\section*{Dissociation probability at an equilibrating hot wire}

\subsection*{Problem}

A convex iridium wire at $T_w=2000$~K stands in pure H$_2$ of pressure $p_g=0.5$~Pa and temperature $T_g=300$~K. The gas near the wire is collisionless. Every incident molecule is accommodated. What leaves the wire has the composition and the fluxes of an equilibrium mixture of H and H$_2$ effusing at $T_w$. Emitted atoms do not return.

Let $f$ be the probability that an incident molecule is dissociated, that is, the fraction of the incident hydrogen nuclei that leaves as free atoms.

\begin{enumerate}
\item[(a)] Find $f$ in terms of the equilibrium constant $K=p_{\mathrm H}^2/p_{\mathrm{H_2}}$ at $T_w$, which has the dimension of a pressure.
\item[(b)] Find $K$ for a model gas in which the atom and the molecule have one internal energy level each.
\item[(c)] Give the wire one adatom level, set up its rate equation, and compare the steady state with (a).
\item[(d)] Evaluate the model.
\item[(e)] Find how $f$ responds to the wire temperature.
\item[(f)] Extend the result to incomplete accommodation.
\end{enumerate}

\textbf{Model parameters.} The atom has $g_1=2$ states (assumed) at energy zero. The molecule has $g_2=12$ states (assumed) at energy $-D$, with $D=4.5$~eV (assumed). The wire has $N_s=10$~nm$^{-2}$ adsorption sites (assumed), each with one adatom state at energy $-E$, where $E=2.5$~eV (assumed). Energies are counted from a free atom at rest. The atomic mass is $m_1=1.008$~amu and the molecular mass is $m_2=2m_1$. The numerical results belong to this model; they are not measured properties of iridium or hydrogen.

\subsection*{Solution}

\subsubsection*{(a) The general statement}

An ideal gas of pressure $p$, temperature $T$ and particle mass $m$ has number density $p/(k_BT)$. Averaging the normal velocity over the Maxwell distribution, for particles moving towards the surface, gives the flux per area
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:flux}
\end{equation}
The incident molecular flux is therefore
\begin{equation}
J_0=\frac{p_g}{\sqrt{2\pi m_2k_BT_g}}
=\frac{P_*}{\sqrt{2\pi m_2k_BT_w}},\qquad
P_*=p_g\sqrt{\frac{T_w}{T_g}} .
\label{eq:pstar}
\end{equation}
Thus $P_*$ is the pressure of H$_2$ at $T_w$ that would produce the actual incident flux.

Let $p_{\mathrm H}$ and $p_{\mathrm{H_2}}$ be the partial pressures of the equilibrium mixture whose effusion equals the emission. They describe the outgoing fluxes and are not partial pressures in the surrounding gas. In the steady state, hydrogen nuclei arrive and leave at equal rates:
\begin{equation}
2J_0=\frac{p_{\mathrm H}}{\sqrt{2\pi m_1k_BT_w}}
+\frac{2p_{\mathrm{H_2}}}{\sqrt{2\pi m_2k_BT_w}} .
\label{eq:balance}
\end{equation}
Multiplication by $\sqrt{2\pi m_2k_BT_w}$, with $m_2=2m_1$, gives
\begin{equation}
2P_*=\sqrt2\,p_{\mathrm H}+2p_{\mathrm{H_2}} .
\label{eq:nuclei}
\end{equation}
The first term on the right is the share of the nuclei that leaves as atoms. Hence
\begin{equation}
f=\frac{p_{\mathrm H}}{\sqrt2\,P_*},\qquad
p_{\mathrm H}=\sqrt2\,fP_*,\qquad
p_{\mathrm{H_2}}=(1-f)P_* .
\label{eq:partials}
\end{equation}
Substitution into the definition of $K$ yields
\begin{equation}
K=\frac{2f^2P_*}{1-f}
\quad\Longrightarrow\quad
2P_*f^2+Kf-K=0 .
\label{eq:quadratic}
\end{equation}
The product of the two roots is negative, so one root is positive:
\begin{equation}
f=\frac{K}{4P_*}\left[\sqrt{1+\frac{8P_*}{K}}-1\right]
=\frac{2}{1+\sqrt{1+8P_*/K}} .
\label{eq:general}
\end{equation}
The second form follows on multiplying numerator and denominator by $\sqrt{1+8P_*/K}+1$. It shows that $0<f<1$ and that $f$ decreases as $P_*/K$ increases.

The two limiting forms are
\begin{equation}
f\to1-\frac{2P_*}{K}\quad(P_*/K\to0),\qquad
f\to\sqrt{\frac{K}{2P_*}}\quad(P_*/K\to\infty).
\label{eq:limits}
\end{equation}

\subsubsection*{(b) The equilibrium constant from two gas levels}

Take both gases as ideal, with Boltzmann statistics and classical translation. The translational states per volume number $1/\lambda_i^3$ after Boltzmann weighting, where
\begin{equation}
\lambda_i=\frac{h}{\sqrt{2\pi m_ik_BT_w}},\qquad
\lambda_2=\frac{\lambda_1}{\sqrt2} .
\end{equation}
Let $\mu$ be the chemical potential of an atom and $z=e^{\mu/(k_BT_w)}$. Chemical equilibrium requires the molecular chemical potential to be $2\mu$. The partial pressures are then
\begin{equation}
p_{\mathrm H}=k_BT_w\,\frac{g_1z}{\lambda_1^3},\qquad
p_{\mathrm{H_2}}=k_BT_w\,\frac{g_2z^2}{\lambda_2^3}\,e^{D/(k_BT_w)} .
\label{eq:levels}
\end{equation}
The unknown $z$ cancels from $p_{\mathrm H}^2/p_{\mathrm{H_2}}$:
\begin{equation}
K=\frac{k_BT_w\,g_1^2}{2\sqrt2\,g_2\lambda_1^3}\,e^{-D/(k_BT_w)} .
\label{eq:K}
\end{equation}

\subsubsection*{(c) The wire with one adatom level}

Let $n$ be the number of adatoms per area. The adatoms are independent, obey Boltzmann statistics, and redistribute over the sites fast enough to remain uncorrelated. The wire area is large enough for a deterministic rate equation. An accommodated molecule supplies two adatoms. Single adatoms desorb at the rate $k_1n$ per area, and pairs desorb as molecules at the rate $k_2n^2$ per area. The coefficients depend on $T_w$ alone.

An imagined enclosure in complete equilibrium at $T_w$ fixes both coefficients. There
\begin{equation}
n=N_s z\,e^{E/(k_BT_w)} .
\label{eq:adatoms}
\end{equation}
Detailed balance makes the emission of each species equal to its own accommodated flux. With full accommodation of both species, equations (\ref{eq:flux}) and (\ref{eq:levels}) give emissions $p_{\mathrm H}\lambda_1/h$ and $p_{\mathrm{H_2}}\lambda_2/h$. Division by $n$ and $n^2$ gives
\begin{equation}
k_1=\frac{k_BT_w}{h}\,\frac{g_1}{N_s\lambda_1^2}\,e^{-E/(k_BT_w)},\qquad
k_2=\frac{k_BT_w}{h}\,\frac{g_2}{N_s^2\lambda_2^2}\,e^{(D-2E)/(k_BT_w)} .
\label{eq:rates}
\end{equation}

The enclosure is now removed and the wire receives H$_2$ alone, at the flux $J_0$. Its rate equation is
\begin{equation}
\frac{dn}{dt}=2J_0-k_1n-2k_2n^2 .
\label{eq:rate}
\end{equation}
The right side is positive at $n=0$ and decreases steadily for $n>0$. There is thus one positive steady state, and $n$ moves towards it from either side:
\begin{equation}
n=\frac{\sqrt{k_1^2+16k_2J_0}-k_1}{4k_2} .
\label{eq:steady}
\end{equation}
The dissociation probability is the atomic emission divided by the supply of nuclei:
\begin{equation}
f=\frac{k_1n}{2J_0}
=\frac{k_1^2}{8k_2J_0}
\left[\sqrt{1+\frac{16k_2J_0}{k_1^2}}-1\right] .
\label{eq:model}
\end{equation}

For the comparison with (a), equations (\ref{eq:rates}) and (\ref{eq:K}) give
\begin{equation}
\frac{k_1^2}{k_2}
=\frac{k_BT_w}{h}\,\frac{g_1^2}{2g_2\lambda_1^2}\,e^{-D/(k_BT_w)}
=2\,\frac{K}{\sqrt{2\pi m_2k_BT_w}} .
\label{eq:cancel}
\end{equation}
With equation (\ref{eq:pstar}) this becomes $k_1^2/(2k_2J_0)=K/P_*$. Inserted into equation (\ref{eq:model}), it reproduces equation (\ref{eq:general}) term by term. The model therefore satisfies the general statement exactly under its premises.

The adsorption energy $E$ and the site density $N_s$ have cancelled. They set the adatom density and the residence time, but they do not affect $f$. In this model the metal enters the dissociation probability through its temperature and the premise of full accommodation.

\subsubsection*{(d) Numerical evaluation}

The thermal wavelength of the atom is $\lambda_1=0.389$~\AA. Equations (\ref{eq:K}) and (\ref{eq:pstar}) give
\begin{equation}
K=0.253~\mathrm{Pa},\qquad
P_*=1.29~\mathrm{Pa},\qquad
\frac{P_*}{K}=5.10 .
\end{equation}
The dissociation probability is
\begin{equation}
f=\frac{2}{1+\sqrt{1+8P_*/K}}=0.268 .
\end{equation}

The rate equation gives the same value by way of the surface quantities. The incident flux is $J_0=536$~\AA$^{-2}$\,s$^{-1}$, the time constant for atomic desorption is $1/k_1=0.362$~ns, and $k_2=3.64$~cm$^2$\,s$^{-1}$. The steady density corresponds to one adatom per square of side $n^{-1/2}=310$~nm. The ratio $n/N_s$ is 1.04 parts per million.

Equation (\ref{eq:quadratic}) also gives $f=\sqrt{K/(2P_*)}\,\sqrt{1-f}$. The high-pressure form in equation (\ref{eq:limits}) thus overestimates $f$ by the factor $1/\sqrt{1-f}$. Here it gives 0.313 instead of 0.268.

The same calculation at three gas pressures, with both temperatures unchanged, gives the following table.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p_g$ (Pa) & $P_*$ (Pa) & $f$ & $p_{\mathrm H}$ (Pa) & $p_{\mathrm{H_2}}$ (Pa)\\
\hline
0.05 & 0.129 & 0.615 & 0.112 & 0.0497\\
0.5 & 1.29 & 0.268 & 0.489 & 0.945\\
5 & 12.9 & 0.0943 & 1.72 & 11.7\\
\hline
\end{tabular}
\end{center}

The probability falls with pressure, while the emission of atoms rises. Indeed, equations (\ref{eq:partials}) and (\ref{eq:general}) give
\begin{equation}
p_{\mathrm H}=\frac{K}{2\sqrt2}
\left[\sqrt{1+\frac{8P_*}{K}}-1\right],
\end{equation}
which increases with $P_*$ at fixed $K$.

The flux fraction $f$ must be distinguished from the fraction $\alpha$ of nuclei present as atoms in a volume of the equilibrium mixture. At equal temperature, number densities are proportional to partial pressures, so
\begin{equation}
\alpha=\frac{p_{\mathrm H}}{p_{\mathrm H}+2p_{\mathrm{H_2}}}
=\frac{f}{f+\sqrt2\,(1-f)} .
\end{equation}
For $0<f<1$ the denominator exceeds one, hence $\alpha<f$. The values are $\alpha=0.206$ and $f=0.268$. The difference comes from the factor $\sqrt2$ between the mean speeds of atoms and molecules.

\subsubsection*{(e) Response to the wire temperature}

Keep $p_g$ and $T_g$ fixed. The logarithm of equation (\ref{eq:quadratic}) is $\ln(K/P_*)=\ln2+2\ln f-\ln(1-f)$. Its differential is
\begin{equation}
d\ln\frac{K}{P_*}
=\left(2+\frac{f}{1-f}\right)d\ln f
=\frac{2-f}{1-f}\,d\ln f .
\end{equation}
Equation (\ref{eq:K}) has the temperature dependence $K\propto T_w^{5/2}e^{-D/(k_BT_w)}$, and $P_*\propto T_w^{1/2}$. Therefore
\begin{equation}
\frac{d\ln f}{d\ln T_w}
=\frac{1-f}{2-f}\left(2+\frac{D}{k_BT_w}\right)=11.9 .
\label{eq:slope}
\end{equation}
Every factor is positive, so heating the wire raises $f$. To first order, the relative change of $f$ is 11.9 times the relative change of $T_w$. As $f$ approaches one, the prefactor $(1-f)/(2-f)$ goes to zero and the response saturates.

The plot below shows $f$ against $T_w$ for full accommodation at the gas pressures 0.05, 0.5 and 5~Pa, with $T_g=300$~K held fixed. Each curve climbs from near zero and flattens towards one, and a higher gas pressure shifts the rise to higher wire temperatures.

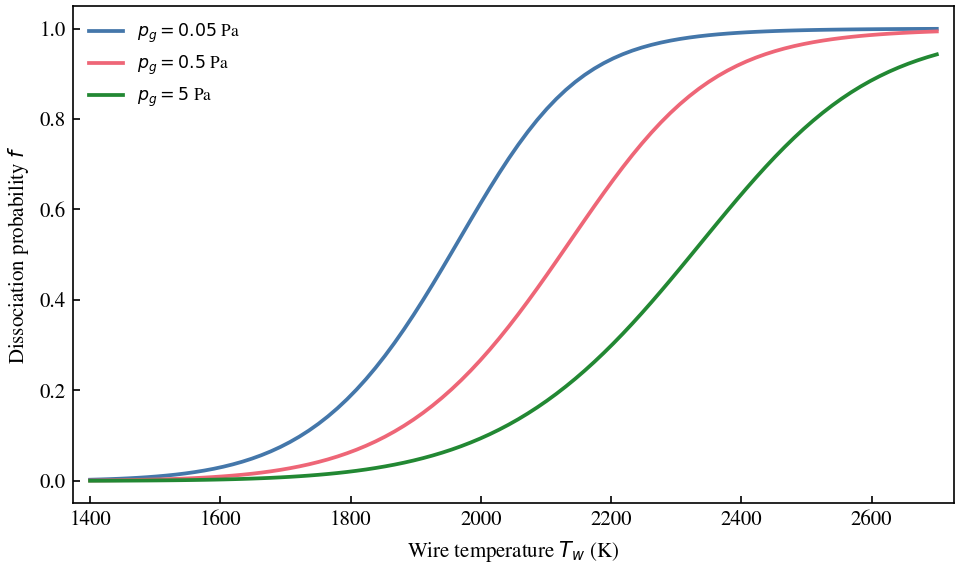

\subsubsection*{(f) Incomplete accommodation}

Let atoms and molecules be accommodated with probabilities $s_1$ and $s_2$, independent of velocity. Molecules that are not accommodated leave intact. Detailed balance multiplies the equilibrium emission of each species by its own probability. The balance of accommodated nuclei becomes
\begin{equation}
2s_2P_*=\sqrt2\,s_1p_{\mathrm H}+2s_2p_{\mathrm{H_2}} .
\end{equation}
Let $\varphi$ be the fraction of accommodated molecules that is dissociated. Then
\begin{equation}
p_{\mathrm H}=\sqrt2\,\frac{s_2}{s_1}\,\varphi P_*,\qquad
p_{\mathrm{H_2}}=(1-\varphi)P_*,\qquad
K\left(\frac{s_1}{s_2}\right)^2=\frac{2\varphi^2P_*}{1-\varphi} .
\end{equation}
This is equation (\ref{eq:quadratic}) with $K$ replaced by $K(s_1/s_2)^2$. The probability per incident molecule is
\begin{equation}
f_s=s_2\varphi
=\frac{2s_2}{1+\sqrt{1+8P_*s_2^2/(Ks_1^2)}} .
\label{eq:partial}
\end{equation}
For $s_1=s_2=s$ it reduces to $f_s=sf$, and for $s=1$ to the general statement. With $s_1=0.8$ (assumed) and $s_2=0.4$ (assumed), the model gives $\varphi=0.460$ and $f_s=0.184$.

\subsection*{Final answer}

For pure incident H$_2$, full accommodation, equilibrium effusion at $T_w$ and no returning atoms,
\begin{equation}
f=\frac{K}{4P_*}\left[\sqrt{1+\frac{8P_*}{K}}-1\right],\qquad
P_*=p_g\sqrt{\frac{T_w}{T_g}} .
\end{equation}
The model with one level each for atom, molecule and adatom obeys this formula exactly and gives $f=0.268$ for the stated wire and gas conditions.